\section{Closure of the cubic boron nitride growth window}

A boron nitride film receives a flux $J_a$ of BN units and a flux $J_i$ of ions, both counted per unit area and time. The ions have mass $m$, a single kinetic energy $E>0$ and normal incidence. Each carries the momentum $p=(2mE)^{1/2}$. The control variable is the flux ratio $r=J_i/J_a$.

The model rests on three premises.
\begin{itemize}
\item The growing film is cubic if and only if the ion momentum supplied per \emph{arriving} BN unit is at least $P$. Units that are later resputtered count as arrivals.
\item Every arriving unit sticks, and an ion removes on average $Y$ BN units, with
\begin{equation}
Y(E)=\begin{cases}0, & E\le E_t,\\ y\left(E^{1/2}-E_t^{1/2}\right), & E>E_t.\end{cases}
\label{eq:yield}
\end{equation}
\item The positive constants $P$, $y$ and $E_t$ depend neither on $E$ nor on the fluxes, and the ions add no material to the film.
\end{itemize}
Since $Y$ is a pure number, $y$ has the dimension of energy to the power $-1/2$.

\subsection*{Problem 1: Two bounds on the flux ratio}
Find the flux ratios at which a cubic film grows at a given ion energy.

\textbf{Solution.} In unit time and on unit area the ions bring the momentum $J_i p$, while $J_a$ units arrive. The momentum per arriving unit is therefore $rp$, and the cubic phase requires $rp\ge P$, or
\begin{equation}
r\ge r_{\min}=\frac{P}{(2mE)^{1/2}} .
\label{eq:rmin}
\end{equation}
The net rate at which units are added is
\begin{equation}
R=J_a-YJ_i=J_a(1-rY).
\label{eq:net}
\end{equation}
The film grows if $R>0$. For $E\le E_t$ this holds at every $r$. For $E>E_t$ it requires
\begin{equation}
r<r_{\max}=\frac{1}{y\left(E^{1/2}-E_t^{1/2}\right)} .
\label{eq:rmax}
\end{equation}
The growth window is thus $r\ge r_{\min}$ up to the threshold $E_t$, and $r_{\min}\le r<r_{\max}$ above it. Both bounds fall as the energy rises, so the window closes if the upper bound overtakes the lower one on the way down.

\subsection*{Problem 2: The closure energy}
Determine the energies at which the window contains at least one flux ratio.

\textbf{Solution.} Up to $E_t$ there is no upper bound, and the window is open. Above $E_t$ it is open if and only if $r_{\min}<r_{\max}$. Dividing \eqref{eq:rmin} by \eqref{eq:rmax} gives
\begin{equation}
\frac{r_{\min}}{r_{\max}}
=\frac{Py\left(E^{1/2}-E_t^{1/2}\right)}{(2mE)^{1/2}}
=c\left[1-\left(\frac{E_t}{E}\right)^{1/2}\right],
\qquad
c=\frac{Py}{(2m)^{1/2}} .
\label{eq:ratio}
\end{equation}
The number $c$ is dimensionless. The bracket rises steadily from 0 at $E=E_t$ towards 1 as $E\to\infty$, without reaching 1.

If $c\le1$, the ratio \eqref{eq:ratio} stays below 1 at every finite energy, and the window never closes. If $c>1$, the condition $r_{\min}/r_{\max}<1$ reads
\begin{equation}
\left(\frac{E_t}{E}\right)^{1/2}>1-\frac1c .
\end{equation}
Both sides are positive, so squaring preserves the inequality. Cubic growth is possible if and only if
\begin{equation}
E<E_c=\frac{E_t}{(1-1/c)^2}\qquad (c>1).
\label{eq:Ec}
\end{equation}
At $E=E_c$ the two bounds coincide. The smallest ratio that supplies enough momentum then gives $R=0$, and larger ones give $R<0$, so the endpoint does not belong to the window.

\subsection*{Problem 3: Sensitivity and a required retained fraction}
(a) How does $E_c$ respond to a small relative change of $c$? (b) Let a process require that at least a fraction $g$ of the arriving units be retained, with $0<g<1$. Up to which energy can a cubic film meet this demand?

\textbf{Solution.} (a) Write \eqref{eq:Ec} as $E_c=E_t\,c^2/(c-1)^2$. At fixed $E_t$,
\begin{equation}
\frac{d\ln E_c}{d\ln c}=2-\frac{2c}{c-1}=-\frac{2}{c-1}.
\label{eq:sens}
\end{equation}
A larger momentum requirement or a larger yield coefficient lowers the closure energy. The magnitude of the response grows without bound as $c$ approaches 1 from above, where $E_c$ itself diverges.

(b) By \eqref{eq:net} the retained fraction is $1-rY$. For $E>E_t$ it decreases with $r$, so its largest value in the cubic phase occurs at $r=r_{\min}$:
\begin{equation}
f=1-r_{\min}Y=1-c\left[1-\left(\frac{E_t}{E}\right)^{1/2}\right].
\label{eq:f}
\end{equation}
The demand $f\ge g$ is equivalent to $(E_t/E)^{1/2}\ge 1-(1-g)/c$. If $c>1-g$, the right-hand side is positive and
\begin{equation}
E\le E_g=\frac{E_t}{\left[1-(1-g)/c\right]^2}.
\label{eq:Eg}
\end{equation}
If $c\le 1-g$, the demand can be met at every energy. For $1-g<c\le1$ the cubic film can therefore grow at any energy, yet the demanded fraction can be retained only up to $E_g$. As $E\to\infty$, $f$ tends to $1-c$.

\subsection*{Problem 4: The fastest cubic growth at fixed ion flux}
The ion source delivers a fixed $J_i$, while $J_a$ and $E$ can be chosen freely. Find the largest net growth rate of the cubic phase as a function of energy.

\textbf{Solution.} At fixed $J_i$ the rate $R=J_a-YJ_i$ increases with $J_a$. The momentum requirement limits the arrival flux to $J_a\le J_i\,p/P$. The largest rate per ion is thus
\begin{equation}
\Phi(E)=\frac{R_{\max}}{J_i}=\frac{(2mE)^{1/2}}{P}-Y(E),
\label{eq:phi}
\end{equation}
and a negative value means that even this choice of $J_a$ etches the film. From the definition of $c$, $(2m)^{1/2}/P=y/c$. Hence
\begin{equation}
\Phi(E)=\begin{cases}
\dfrac{y}{c}\,E^{1/2}, & E\le E_t,\\
y\left[E_t^{1/2}-\left(1-\dfrac1c\right)E^{1/2}\right], & E>E_t.
\end{cases}
\label{eq:phi2}
\end{equation}
Below the threshold more energetic ions allow a larger arrival flux at no cost in resputtering, and $\Phi$ rises. Above it the sign of $1-1/c$ decides. For $c>1$ the rate falls linearly in $E^{1/2}$ and vanishes at $E_c$, in agreement with \eqref{eq:Ec}. The fastest cubic growth then occurs at the sputtering threshold, with
\begin{equation}
\Phi(E_t)=\frac{y\,E_t^{1/2}}{c}=\frac{(2mE_t)^{1/2}}{P}.
\end{equation}
For $c=1$ the rate is constant above $E_t$, and for $c<1$ it continues to rise.

\subsection*{Problem 5: Arriving or retained units}
Replace the first premise by the requirement that the momentum per \emph{retained} BN unit be at least $P$. Does the window still close?

\textbf{Solution.} A growing film retains $J_a(1-rY)>0$ units per unit area and time. The new requirement is
\begin{equation}
\frac{rp}{1-rY}\ge P
\quad\Longleftrightarrow\quad
r\ge r'_{\min}=\frac{P}{p+PY}.
\label{eq:retained}
\end{equation}
For $E>E_t$ the upper bound remains $r_{\max}=1/Y$. Since $p>0$,
\begin{equation}
r'_{\min}=\frac{P}{p+PY}<\frac{P}{PY}=r_{\max}
\end{equation}
for every value of $c$, and the window never closes. Resputtering now reduces the number of units among which the momentum is shared, and this number tends to zero as $r$ approaches $r_{\max}$. Closure at $E_c$ is thus a consequence of counting momentum per arriving unit, and a value of $P$ must be stated together with its counting convention.

\subsection*{Problem 6: Boron nitride with neon ions}
Neon ions of mass 20.18 amu bombard a model boron nitride film. The assumed parameters are $P=$ 200 $(\mathrm{amu\,eV})^{1/2}$ per arriving BN unit, $y=$ 0.05 $\mathrm{eV}^{-1/2}$ and $E_t=$ 50 eV. Find the closure energy and examine the ion energies 150, 300 and 500 eV. Then find the highest energy at which a fraction $g=$ 0.2 of the arriving units can be retained, and test how the result depends on $y$.

\textbf{Solution.} Equation \eqref{eq:ratio} gives $c=$ 1.57, which exceeds 1, so the window closes. From \eqref{eq:Ec},
\begin{equation}
E_c=\frac{E_t}{(1-1/c)^2}=376\ \mathrm{eV}.
\end{equation}
The bounds \eqref{eq:rmin} and \eqref{eq:rmax} and the rate \eqref{eq:phi} take the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$E$ (eV) & $r_{\min}$ & $r_{\max}$ & $\Phi$ (BN units per ion) & window\\
\hline
150 & 2.57 & 3.86 & 0.130 & open\\
300 & 1.82 & 1.95 & 0.0377 & open\\
500 & 1.41 & 1.31 & −0.0542 & closed\\
\hline
\end{tabular}
\end{center}

At the highest of the three energies $r_{\min}$ exceeds $r_{\max}$: every flux ratio that supplies the required momentum removes more BN than arrives. The fastest cubic growth at fixed ion flux occurs at $E_t$ and amounts to 0.225 BN units per ion. Retaining the fraction $g$ is possible up to $E_g=$ 207 eV, by \eqref{eq:Eg}.

Now let $y$ be larger by the assumed factor 1.1, with $P$ and $E_t$ unchanged. Then $c=$ 1.73, and the closure energy drops to 280 eV. The window at 300 eV, open before, is now closed.

With the smaller assumed value $y=$ 0.03 $\mathrm{eV}^{-1/2}$ one finds instead $c=$ 0.944. This lies below 1, and the window stays open at every energy. At 500 eV it extends from $r_{\min}=$ 1.41 to $r_{\max}=$ 2.18. The largest retained fraction \eqref{eq:f} tends to $1-c=$ 0.0556 at high energy.

The largest retained fraction $f$ falls through zero at the closure energy for $y=$ 0.05 and 0.055 $\mathrm{eV}^{-1/2}$, but stays positive for $y=$ 0.03 $\mathrm{eV}^{-1/2}$. It is plotted from \eqref{eq:f} against the ion energy, from the sputtering threshold upward, for neon ions with $P=$ 200 $(\mathrm{amu\,eV})^{1/2}$ and $E_t=$ 50 eV held fixed. The curve for $y=$ 0.05 $\mathrm{eV}^{-1/2}$ meets the line of the required fraction $g=$ 0.2 at $E_g$, well before the window closes.

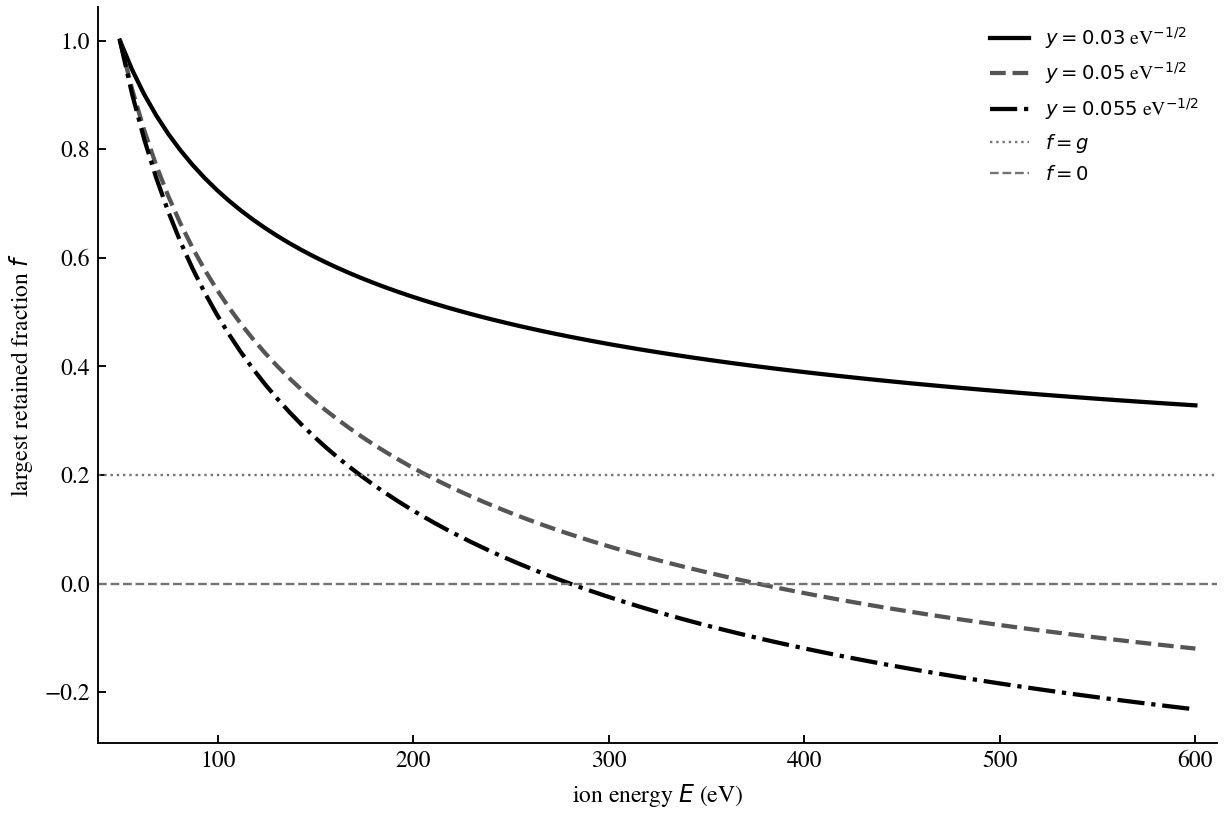

For the model with neon ions and the original parameters, cubic boron nitride can therefore grow if and only if the ion energy lies below 376 eV and the flux ratio lies within the bounds of Problem 1.